WORKING NOTES: NEAREST-NEIGHBOUR SPRINGS IN AN FCC METAL, WITH SILVER'S ELASTIC CONSTANTS AND A SET OF NEUTRON READINGS

PROBLEM

An fcc crystal has one atom of mass M per primitive cell and cubic lattice constant a. Each atom is tied to its 12 nearest neighbours by identical central springs of constant k, which are at their natural length when the atoms sit on their sites. There are no other forces, and the motion is harmonic.

(a) Derive the dynamical matrix, the branches along [100], [111] and [110], and the elastic constants C11, C12 and C44.

(b) Find the k that each elastic constant of silver asks for. Can one k serve them all?

(c) Predict the phonon frequencies at the zone-boundary points X = (2π/a)(1,0,0) and L = (π/a)(1,1,1), once with k taken from C11 and once with k taken from C44.

(d) Decide whether one k can account for the four neutron readings below.

Data for silver (room temperature, compiled values listed by D. N. Blaschke):
C11 = 123.99 GPa
C12 = 93.67 GPa
C44 = 46.12 GPa

Atomic mass: M = 107.87 amu. Lattice constant: a = 0.41 nm, an assumed round value for the model.

Neutron readings, made up for this problem and belonging to a model fcc crystal with the same M (they are not measurements on silver):
X, longitudinal: 5.0 THz
X, transverse: 3.4 THz
L, longitudinal: 4.9 THz
L, transverse: 2.1 THz
Each true frequency is taken to lie within ±0.1 THz of its reading.

Conventions: ω is the angular frequency and ν = ω/2π is what the readings give. The eigenvalues of the dynamical matrix D are ω². I write c_i = cos(q_i a/2) and s_i = sin(q_i a/2) for i = x, y, z.

SOLUTION

1. From one spring to the dynamical matrix

I start with a single bond. Let δ be the vector from an atom to a neighbour, n = δ/|δ| its direction, and Δ the difference of the two displacements. The bond length changes by n·Δ plus terms of second order in Δ. Since the spring is unstretched at rest, its energy is

(k/2)(n·Δ)² + terms of third order.

In the harmonic model I keep the first term. The force on the atom at R then gives

M ü(R) = −k Σ_δ n [n·(u(R) − u(R+δ))],

with the sum over 12 neighbours. I insert the plane wave u(R) = e exp[i(q·R − ωt)]. The neighbours come in pairs ±δ, so the imaginary parts cancel:

M ω² e = k Σ_δ n (n·e) [1 − cos(q·δ)].

Hence

M D_ij = k Σ_δ n_i n_j [1 − cos(q·δ)].

The neighbours are (a/2)(±1,±1,0), (a/2)(±1,0,±1) and (a/2)(0,±1,±1), and each nonzero component of n is ±1/√2.

For D_xx, eight neighbours count, each with n_x² = 1/2. The four in the xy plane have cosines that add up to 4c_x c_y, and the four in the xz plane give 4c_x c_z. So

M D_xx = (k/2)[8 − 4c_x c_y − 4c_x c_z] = 2k[2 − c_x(c_y + c_z)].

For D_xy, the four neighbours in the xy plane count, with n_x n_y = ±1/2:

M D_xy = k[cos((q_x − q_y)a/2) − cos((q_x + q_y)a/2)] = 2k s_x s_y.

The other elements follow by permuting x, y and z.

2. Branches along the symmetry directions

Along [100], q = (q,0,0). The off-diagonal elements vanish because s_y = s_z = 0. The diagonal gives

M ω_L² = 4k(1 − c_x) = 8k sin²(qa/4),
M ω_T² = 2k(1 − c_x) = 4k sin²(qa/4), twice.

At X, qa/4 = π/2, and the values are 8k and 4k.

Along [111], all three components equal p. With s = sin(pa/2), each diagonal element of M D is 4k s² and each off-diagonal element is 2k s². The vector (1,1,1) has eigenvalue 4k s² + 2·2k s², and any vector perpendicular to it has 4k s² − 2k s²:

M ω_L² = 8k sin²(pa/2),
M ω_T² = 2k sin²(pa/2), twice.

At L, pa/2 = π/2, and the values are 8k and 2k.

Along [110], q = (p,p,0), and I write c = cos(pa/2). The polarisations are [110], [001] and [1,−1,0]:

M ω² = 2k(1 − c)(3 + 2c) for [110], longitudinal,
M ω² = 4k(1 − c) for [001],
M ω² = 2k(1 − c) for [1,−1,0].

3. Elastic constants from long waves

For small q I use c_i ≈ 1 − q_i²a²/8 and s_i ≈ q_i a/2:

M D_xx ≈ (ka²/4)(2q_x² + q_y² + q_z²),
M D_xy ≈ (ka²/2) q_x q_y.

The cubic cell holds four atoms, so the density is ρ = 4M/a³. Multiplying M D by ρ/M² · M = 4/a³ gives

ρ D_xx = (k/a)(2q_x² + q_y² + q_z²),
ρ D_xy = (2k/a) q_x q_y.

The elastic wave equation of an unstressed cubic crystal has

ρ D_xx = C11 q_x² + C44(q_y² + q_z²),
ρ D_xy = (C12 + C44) q_x q_y.

Matching coefficients, I find C11 = 2k/a, C44 = k/a and C12 + C44 = 2k/a. Therefore

C11 = 2C12 = 2C44 = 2k/a.

The units agree: (N/m)/m = N/m² = Pa.

4. A second route to the same constants

C12 came out as a difference, so I want a check that does not use waves. I strain the crystal uniformly by ε_xx, ε_yy and an engineering shear γ = 2ε_xy. A bond of length a/√2 stretches by (a/√2) n·ε·n. There are 4 atoms per cell volume a³ and 6 bonds per atom, so the energy density is

(4/a³)(k/2)(a²/2) Σ (n·ε·n)² = (k/a) Σ (n·ε·n)²,

summed over six bond directions. The two directions in the xy plane give (ε_xx + ε_yy ± γ)/2. The two in the xz plane give ε_xx/2 each, and the two in the yz plane give ε_yy/2 each. The sum of squares is

ε_xx² + ε_yy² + ε_xx ε_yy + γ²/2.

The cubic elastic energy density for this strain is

C11(ε_xx² + ε_yy²)/2 + C12 ε_xx ε_yy + C44 γ²/2.

Term by term this returns C11 = 2k/a, C12 = k/a and C44 = k/a, which confirms step 3.

5. Which k does silver ask for?

I invert each relation with a = 0.41 nm:

from C11: k = C11 a/2 = 25.4 N/m
from C12: k = C12 a = 38.4 N/m
from C44: k = C44 a = 18.9 N/m

The [1,−1,0] wave along [110] supplies one more combination. Its long-wave limit is ρω²/q² = k/(2a), and the elastic wave equation calls the same quantity (C11 − C12)/2. Thus

from C11 − C12: k = (C11 − C12) a = 12.4 N/m.

The largest of these four values is 3.09 times the smallest. The lattice constant cancels from that ratio, so my assumed a has no part in the disagreement.

Two pure ratios say the same thing:

C12/C44 = 2.03 for silver; the model requires 1.
2C44/(C11 − C12) = 3.04 for silver; the model requires 2.

The answer to (b) is no. No choice of k and a reproduces the three compiled constants. The first ratio also tells me that stiffening or softening the springs cannot help, because k drops out of it.

6. Zone-boundary frequencies

Since no single k fits, I carry two of them forward. The k from C11 gives the longitudinal [100] branch its elastic slope, and the k from C44 does this for the transverse [100] branch.

I do one conversion in full. The mass is M = 1.79 × 10⁻²⁵ kg. With k from C11,

ω_L(X) = √(8k/M) = √(8 × 25.4 N/m ÷ 1.79 × 10⁻²⁵ kg) = 3.37 × 10¹³ s⁻¹,

where N/m divided by kg is s⁻². Dividing by 2π gives ν_L(X) = 5.36 THz.

The remaining modes follow from 4k at X and from 8k and 2k at L. Frequencies in THz:

Mode: k from C11; k from C44; reading
X, longitudinal: 5.36; 4.63; 5.0
X, transverse: 3.79; 3.27; 3.4
L, longitudinal: 5.36; 4.63; 4.9
L, transverse: 2.68; 2.31; 2.1

The first two columns rest on the assumed a, through ν ∝ √k ∝ √a. They are results of the spring model, not frequencies of silver.

I also want the shape of the branch between the zone centre and X. With ζ = qa/2π the longitudinal branch is ν = ν_L(X) sin(πζ/2). For k from C11:

ζ = 1/4: 2.05 THz
ζ = 1/2: 3.79 THz
ζ = 3/4: 4.95 THz
ζ = 1: 5.36 THz

As a check on the units and on the factor 8, I extend the sound line to X. The sound speed is v = √(C11/ρ) = 3450 m/s with ρ = 4M/a³ = 1.04 × 10⁴ kg/m³. At q = 2π/a the straight line reaches v/a = 8.42 THz. The dispersion formula says that this must be π/2 times ν_L(X), because sin(qa/4) is replaced by its argument π/2. It is.

7. What the neutron sees

A neutron that creates one phonon loses the energy hν. The four readings correspond to these losses:

X, longitudinal: 20.7 meV
X, transverse: 14.1 meV
L, longitudinal: 20.3 meV
L, transverse: 8.68 meV

To assign a reading to a branch I use the factor (Q·e)² in the one-phonon cross-section, where Q = G + q is the momentum transfer divided by ħ and G is a reciprocal-lattice vector. In units of 2π/a, the vectors G of the fcc lattice have integer components that are all even or all odd.

For X, longitudinal, I choose G = (2,0,0), so Q = (3,0,0). This is parallel to q, and both transverse modes have Q·e = 0.

For X, transverse, I choose G = (−1,1,1), so Q = (0,1,1). This is perpendicular to q, and the longitudinal mode has Q·e = 0.

For L, longitudinal, I choose G = (1,1,1), so Q = (3/2,3/2,3/2), again parallel to q.

For L, transverse, a perpendicular Q does not exist: the components of q add up to 3/2, those of G add up to an integer, and the total cannot be zero. I choose G = (−2,0,0), so Q = (−3/2,1/2,1/2). The longitudinal part of |Q|² is then 1/33, and the transverse modes have the rest.

8. Can one k account for the readings?

Here I need neither a nor the elastic constants. Each reading gives its own k:

X, longitudinal: k = M(2πν)²/8 = 22.1 N/m
X, transverse: k = M(2πν)²/4 = 20.4 N/m
L, longitudinal: k = M(2πν)²/8 = 21.2 N/m
L, transverse: k = M(2πν)²/2 = 15.6 N/m

These differ, but the readings have a tolerance. I put the ends of each interval, ν ± 0.1 THz, through the same formulas:

X, longitudinal: 21.2 to 23.0 N/m
X, transverse: 19.3 to 21.7 N/m
L, longitudinal: 20.4 to 22.1 N/m
L, transverse: 14.1 to 17.1 N/m

The first three intervals share the range from 21.2 to 21.7 N/m. The fourth ends below that range. So three of the modes admit a common k, and the transverse mode at L excludes it.

Is there a k at which all four modes agree with their readings? The plot shows the model frequency minus the reading against k, with M = 107.87 amu held fixed; the horizontal lines mark the tolerance of ±0.1 THz and the vertical lines the ends of the shared range. Between the vertical lines three curves lie within the tolerance, while the curve for the transverse mode at L lies above it.

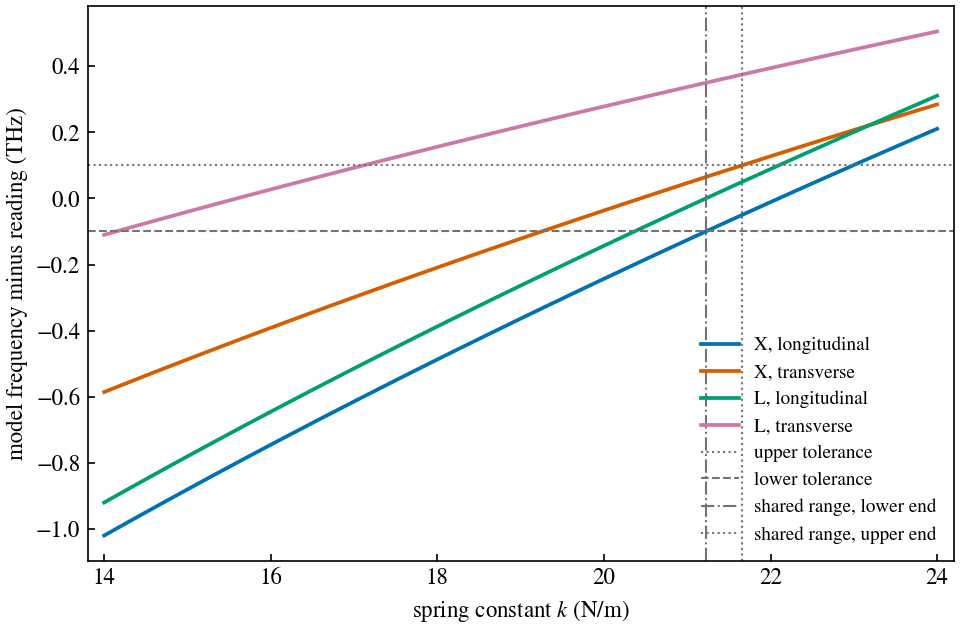

I can state the conflict in frequencies. A k from the shared range puts the transverse mode at L between 2.45 and 2.47 THz. The reading allows at most 2.20 THz.

The same conflict appears without k. The model requires ν_T(L) = ν_L(X)/2, since 2k is a quarter of 8k. The readings give 2ν_T(L)/ν_L(X) = 0.840, and even the most favourable ends of the two intervals give 0.898, still below 1.

9. Elastic k against zone-boundary k

The shared range of step 8 lies above the k from C44, 18.9 N/m, and below the k from C11, 25.4 N/m. This comparison does contain the assumed a. The order stays the same as long as

2 × 21.7 N/m ÷ C11 < a < 21.2 N/m ÷ C44,

which is 0.349 nm < a < 0.460 nm. My value of 0.41 nm lies inside.

In the table of step 6, the column from C11 lies above the tolerance interval of all four readings. The column from C44 lies below the interval for three modes and above it for the transverse mode at L.

ANSWERS

(a) M D_xx = 2k[2 − c_x(c_y + c_z)] and M D_xy = 2k s_x s_y. Along [100], M ω_L² = 8k sin²(qa/4) and M ω_T² = 4k sin²(qa/4). At L the values of M ω² are 8k once and 2k twice. The elastic constants are C11 = 2C12 = 2C44 = 2k/a.

(b) Silver's constants ask for k = 25.4, 38.4 and 18.9 N/m from C11, C12 and C44. One k cannot serve them all, whatever a is.

(c) With k from C11, the longitudinal and transverse frequencies are 5.36 and 3.79 THz at X, and 5.36 and 2.68 THz at L. With k from C44 they are 4.63 and 3.27 THz at X, and 4.63 and 2.31 THz at L.

(d) No. Three readings admit a common k between 21.2 and 21.7 N/m, and the transverse reading at L requires k of at most 17.1 N/m. This verdict concerns the model crystal to which the made-up readings belong.